# The $\Delta K=\pm1$ and $\pm2$ structure of a degenerate Raman band

**To be shown.** The Raman band of an $E$ fundamental of a $C_{3v}$ top contains two series of Q sub-branches, with spacings $2[A(1-\zeta)-B]$ and $4[A(1+\zeta/2)-B]$. Together with $B$ from the $J$ structure they determine $A$ and $\zeta$ separately, whereas the line positions of the infrared band do not.

## 1. Premises and conventions

1. The molecule is in a totally symmetric electronic state. The molecule-fixed $z$ axis is the threefold axis, and $xz$ is a mirror plane. Angular momentum operators are in units of $\hbar$. Term values are wavenumbers, with $A=h/(8\pi^2cI_z)$ and $B=h/(8\pi^2cI_x)$, where $I_x=I_y$ and $I_z$ are the moments of inertia.
2. The transition leads from the vibrational ground state to the first excited level of a harmonic $E$ mode of angular frequency $\omega$. Its mass-weighted normal coordinates $(Q_a,Q_b)$ are chosen to transform like $(x,y)$.
3. The rotational energy is that of a rigid top carrying the total angular momentum minus the vibrational angular momentum of this mode. $A$ and $B$ are the same in both vibrational states. The model contains no centrifugal distortion, $l$-type doubling or coupling to other modes.
4. The scattering is non-resonant, and Placzek's polarizability theory is used: the amplitude is a matrix element of the real symmetric tensor $\alpha$. Both $\alpha$ and the dipole moment $\mu$ are expanded to first order in $Q_a,Q_b$. The derivatives allowed by symmetry are taken to be non-zero, and the lower levels to be populated.
5. $J$ is the total angular momentum, $M$ its projection on the laboratory axis, $k$ its signed projection on $z$, and $K=|k|$. Primes mark the upper state. A Q sub-branch consists of the $\Delta J=0$ lines with given $k\to k'$. The wavenumber $\tilde\nu$ is the Stokes shift or the absorbed wavenumber.

## 2. Vibrational angular momentum

Put $Q_\pm=Q_a\pm iQ_b=\rho e^{\pm i\varphi}$. The ground state is $\psi_0\propto e^{-\omega\rho^2/2\hbar}$, in which $\langle\rho^2\rangle=\hbar/\omega$. The normalized excited states can therefore be chosen as

$$\psi_{\pm1}=\sqrt{\omega/\hbar}\;Q_\pm\psi_0 .$$

The three functions are eigenfunctions of $\hat l=-i\,\partial/\partial\varphi$ with $l=0,\pm1$, so $\Delta l$ equals the $l$ of the upper state. Their orthonormality gives, for $\sigma=\pm1$,

$$\langle\psi_l|Q_\sigma|\psi_0\rangle=\sqrt{\hbar/\omega}\;\delta_{l\sigma}.\tag{1}$$

Write the displacement of nucleus $n$, of mass $m_n$, as $\sqrt{m_n}\,\mathbf d_n=\mathbf L_{na}Q_a+\mathbf L_{nb}Q_b$. Then

$$\sum_n m_n\,\mathbf d_n\times\dot{\mathbf d}_n=\Big(\sum_n\mathbf L_{na}\times\mathbf L_{nb}\Big)\,(Q_a\dot Q_b-Q_b\dot Q_a).$$

The last factor is unchanged by the threefold rotation. The vector in front must then be unchanged too, so it lies along $z$. With the conjugate momenta in place of the velocities, the last factor becomes $\hbar\hat l$. The vibrational angular momentum is thus $\zeta\hat l$ along $z$, with the Coriolis constant

$$\zeta=\sum_n(\mathbf L_{na}\times\mathbf L_{nb})_z .$$

Premise 2 fixes the sign of $\zeta$.

## 3. Term values

By premise 3,

$$\frac{\hat H_{\rm rot}}{hc}=B(\hat J^2-\hat J_z^2)+A(\hat J_z-\zeta\hat l)^2 .$$

This operator is diagonal in $J,k,l$, with eigenvalues

$$BJ(J+1)+(A-B)k^2-2\zeta Akl+A\zeta^2l^2 .$$

Since $l^2$ is 0 in the lower state and 1 in the upper state, one formula covers both when energies are counted from the lowest level:

$$T(J,k,l)=\tilde\nu_0\,l^2+BJ(J+1)+(A-B)k^2-2\zeta Akl .\tag{2}$$

The band origin is defined here as $\tilde\nu_0=\omega/(2\pi c)+A\zeta^2$. Equation (2) is invariant under $(k,l)\to(-k,-l)$.

## 4. Symmetry of the polarizability

The tensor $\alpha$ consists of its trace and five spherical components of rank 2:

$$\alpha_0=\frac{2\alpha_{zz}-\alpha_{xx}-\alpha_{yy}}{\sqrt6},\qquad \alpha_{\pm1}=\mp(\alpha_{xz}\pm i\alpha_{yz}),\qquad \alpha_{\pm2}=\tfrac12(\alpha_{xx}-\alpha_{yy})\pm i\alpha_{xy}.$$

Rotate the distorted molecule by $\theta=2\pi/3$ about $z$. The result is the same equilibrium frame with the distortion $Q_\sigma e^{i\sigma\theta}$, and its polarizability is the rotated tensor, with components $\alpha_qe^{iq\theta}$. A term of $\alpha_q$ proportional to $Q_\sigma$ therefore requires $e^{iq\theta}=e^{i\sigma\theta}$, that is,

$$q-\sigma\equiv0\pmod 3 .$$

For $q=\pm1$ the solution is $\sigma=\pm1$, and for $q=\pm2$ it is $\sigma=\mp1$. For $q=0$ there is none, so neither $\alpha_0$ nor the trace contributes. The linear terms are

$$\alpha_{\pm1}=\mp g_1Q_\pm,\qquad \alpha_{\pm2}=g_2Q_\mp .\tag{3}$$

Reflection in the $xz$ plane turns $Q_\pm$ and each $\alpha_q$ into their complex conjugates, so the constants $g_1$ and $g_2$ are real.

The dipole moment has rank 1 and hence no components with $q=\pm2$. The same argument gives $\mu_x\pm i\mu_y\propto Q_\pm$ and no linear term in $\mu_z$.

## 5. Selection rules

In terms of Wigner rotation matrices, the rotational functions are $\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{Mk}$, and the laboratory components of the tensor are $\alpha^{\rm lab}_p=\sum_qD^{2*}_{pq}\,\alpha_q$. The integral over three rotation matrices is a product of Clebsch–Gordan coefficients:

$$\langle J'k'M'|D^{2*}_{pq}|JkM\rangle=\sqrt{\frac{2J+1}{2J'+1}}\;\langle J,M;2,p|J',M'\rangle\,\langle J,k;2,q|J',k'\rangle .$$

It vanishes unless $k'=k+q$ and $|\Delta J|\le2$. By (1) and (3), each $q$ also fixes $l$. For the dipole moment, rank 1 replaces rank 2. The rules are:

| $\Delta k$ | $\Delta l$ | $\Delta(k-l)$ | Raman | Infrared |
|---|---|---|---|---|
| $\pm1$ | $\pm1$ | $0$ | $\Delta J=0,\pm1,\pm2$ | $\Delta J=0,\pm1$ |
| $\pm2$ | $\mp1$ | $\pm3$ | $\Delta J=0,\pm1,\pm2$ | forbidden |

The square of the first coefficient, summed over $M$, $M'$ and $p$, equals $2J'+1$. The Raman line strength, defined as the squared matrix element of $\alpha^{\rm lab}_p$ summed in this way, is therefore

$$S=\frac{\hbar}{\omega}\,g_{|q|}^2\,(2J+1)\,\langle J,k;2,q|J',k+q\rangle^2 .$$

For $J'=J$, with $N=2J(J+1)(2J-1)(2J+3)$,

$$\langle J,k;2,1|J,k+1\rangle^2=\frac{3(2k+1)^2(J-k)(J+k+1)}{N},$$

$$\langle J,k;2,2|J,k+2\rangle^2=\frac{3(J-k-1)(J-k)(J+k+1)(J+k+2)}{N}.$$

Both are positive whenever the two levels exist, that is, for $J\ge\max(|k|,|k+q|)$. Each of the two values of $q$ thus gives a Q sub-branch for every integer $k$.

## 6. Positions of the Q sub-branches

By the invariance of (2), the transition $-k\to-k'$ with $-l$ coincides with $k\to k'$ with $l$. It suffices to take $q=+1$ and $q=+2$ and to let $k$ run over all integers. For $\Delta J=0$ the term $BJ(J+1)$ cancels, so all lines of a Q sub-branch coincide.

**Series I** ($\Delta k=+1$, $l=+1$):

$$\tilde\nu_{\rm I}(k)=T(J,k+1,1)-T(J,k,0)=\tilde\nu_0+(A-B)(2k+1)-2\zeta A(k+1).$$

**Series II** ($\Delta k=+2$, $l=-1$):

$$\tilde\nu_{\rm II}(k)=T(J,k+2,-1)-T(J,k,0)=\tilde\nu_0+(A-B)(4k+4)+2\zeta A(k+2).$$

The Coriolis terms have opposite signs because the two series reach opposite values of $l$. Collecting powers of $k$ gives

$$\tilde\nu_{\rm I}(k)=\tilde\nu_0+A(1-2\zeta)-B+s_1k,\qquad \tilde\nu_{\rm II}(k)=\tilde\nu_0+4[A(1+\zeta)-B]+s_2k,\tag{4}$$

with the signed spacings

$$\boxed{s_1=2[A(1-\zeta)-B],\qquad s_2=4[A(1+\zeta/2)-B].}\tag{5}$$

Setting $k=K\ge0$ gives the sub-branches $\Delta K=+1$ and $+2$. Setting $k=-K$ gives $\Delta K=-1$ for $K\ge1$ and $\Delta K=-2$ for $K\ge2$. The remaining member of series II, $k=-1\to k'=+1$, leaves $K$ unchanged and lies at $\tilde\nu_0+2\zeta A$.

Lines with $J'\ne J$ are displaced from their Q sub-branch by $B[J'(J'+1)-J(J+1)]$. For $\Delta J=+2$ this is $B(4J+6)$, so successive lines are $4B$ apart, which determines $B$.

## 7. What the infrared band leaves undetermined

Keep $B$ fixed and change the other constants by a common amount $\delta$:

$$A\to A+\delta,\qquad A\zeta\to A\zeta+\delta,\qquad\tilde\nu_0\to\tilde\nu_0+\delta .\tag{6}$$

By (2), each level moves by

$$\delta\,(k^2-2kl+l^2)=\delta\,(k-l)^2 .$$

Every infrared transition conserves $k-l$, so its two levels move equally and the line stays in place. A continuous family of pairs $(A,\zeta)$ therefore gives the same infrared line positions. These fix $B$ and $A(1-\zeta)$, but not $A$ and $\zeta$ separately.

In series II, $k-l$ goes from $k$ to $k+3$, and the line moves by $\delta[(k+3)^2-k^2]=\delta(6k+9)$. The spacing $s_2$ changes by $6\delta$ and so distinguishes the members of the family.

## 8. Separation of $A$ and $\zeta$

Write (5) as $s_1=2(A-B)-2\zeta A$ and $s_2=4(A-B)+2\zeta A$. Then $s_1+s_2=6(A-B)$ and $s_2-2s_1=6\zeta A$. Under premises 1–5, and with the sub-branches assigned to their values of $k$,

$$\boxed{A=B+\frac{s_1+s_2}{6},\qquad \zeta=\frac{s_2-2s_1}{6B+s_1+s_2}.}\tag{7}$$

## 9. Numerical illustration: a model of the $\nu_4$ band of CH₃D

Model CH₃D with assumed tetrahedral angles and an assumed common bond length $r$ = 1.1 Å. Give its $E$ fundamental $\nu_4$ an assumed origin $\tilde\nu_0$ = 3000 cm⁻¹ and an assumed $\zeta$ = 0.06. The masses are $m_{\rm H}$ = 1.008 amu, $m_{\rm D}$ = 2.014 amu and $m_{\rm C}$ = 12 amu, and $m=m_{\rm C}+3m_{\rm H}+m_{\rm D}$. All results below belong to this model.

With carbon at the origin and deuterium at $z=r$, the protons lie at $z=-r/3$, a distance $\sqrt8\,r/3$ from the axis. The centre of mass is at $z=(m_{\rm D}-m_{\rm H})r/m$. Summing over the atoms and using the parallel-axis theorem gives

$$I_z=\tfrac83m_{\rm H}r^2,\qquad I_x=\Big[\tfrac53m_{\rm H}+m_{\rm D}-\frac{(m_{\rm D}-m_{\rm H})^2}{m}\Big]r^2 .$$

Hence $A$ = 5.183 cm⁻¹ and $B$ = 3.833 cm⁻¹. Equation (5) gives $s_1$ = 2.08 cm⁻¹ and $s_2$ = 6.02 cm⁻¹, and (4) gives the positions, rounded to 0.01 cm⁻¹:

| $k$ | $\tilde\nu_{\rm I}$ / cm⁻¹ (Raman and infrared) | $\tilde\nu_{\rm II}$ / cm⁻¹ (Raman) |
|---|---|---|
| $-3$ | 2994.49 | 2988.58 |
| $-2$ | 2996.57 | 2994.60 |
| $-1$ | 2998.65 | 3000.62 |
| $0$ | 3000.73 | 3006.64 |
| $1$ | 3002.81 | 3012.66 |
| $2$ | 3004.88 | 3018.69 |
| $3$ | 3006.96 | 3024.71 |

**Infrared band alone.** Apply (6) with $\delta$ = 0.5 cm⁻¹. The constants become $A$ = 5.683 cm⁻¹ and $\zeta$ = 0.143, yet every entry of series I is unchanged. The spacing of series II would become 9.02 cm⁻¹, so the last column excludes this alternative.

**Both Raman series.** The difference between the last and first entries of each column, divided by their difference in $k$, gives $s_1$ = 2.078 cm⁻¹ and $s_2$ = 6.022 cm⁻¹. The $\Delta J=+2$ lines, spaced by 15.33 cm⁻¹, supply $B$. Equation (7) then yields $A$ = 5.183 cm⁻¹ and $\zeta$ = 0.060, the constants of the model.

Separating $A$ and $\zeta$ by (7) amounts to intersecting the curves $A=(B+s_1/2)/(1-\zeta)$ and $A=(B+s_2/4)/(1+\zeta/2)$, plotted here for $B$ = 3.833 cm⁻¹ and the two spacings just found. Every pair $(A,\zeta)$ on the rising curve of fixed $s_1$ fits the infrared line positions, including the alternative with $\zeta$ = 0.143. The falling curve of fixed $s_2$, which only the Raman band supplies, crosses it once and so fixes both constants.

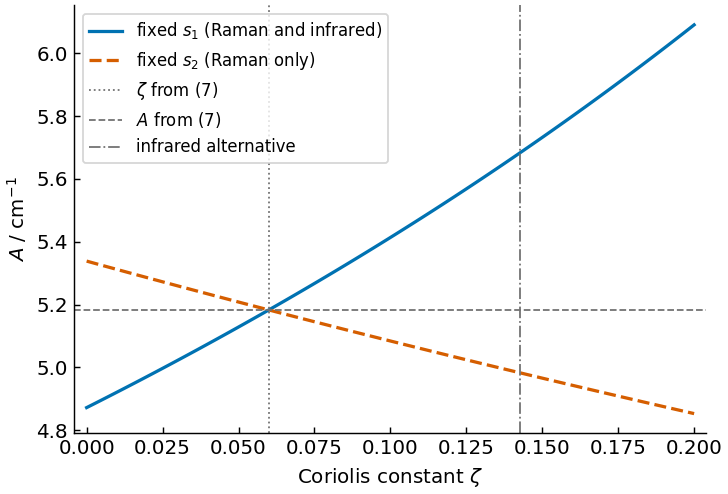

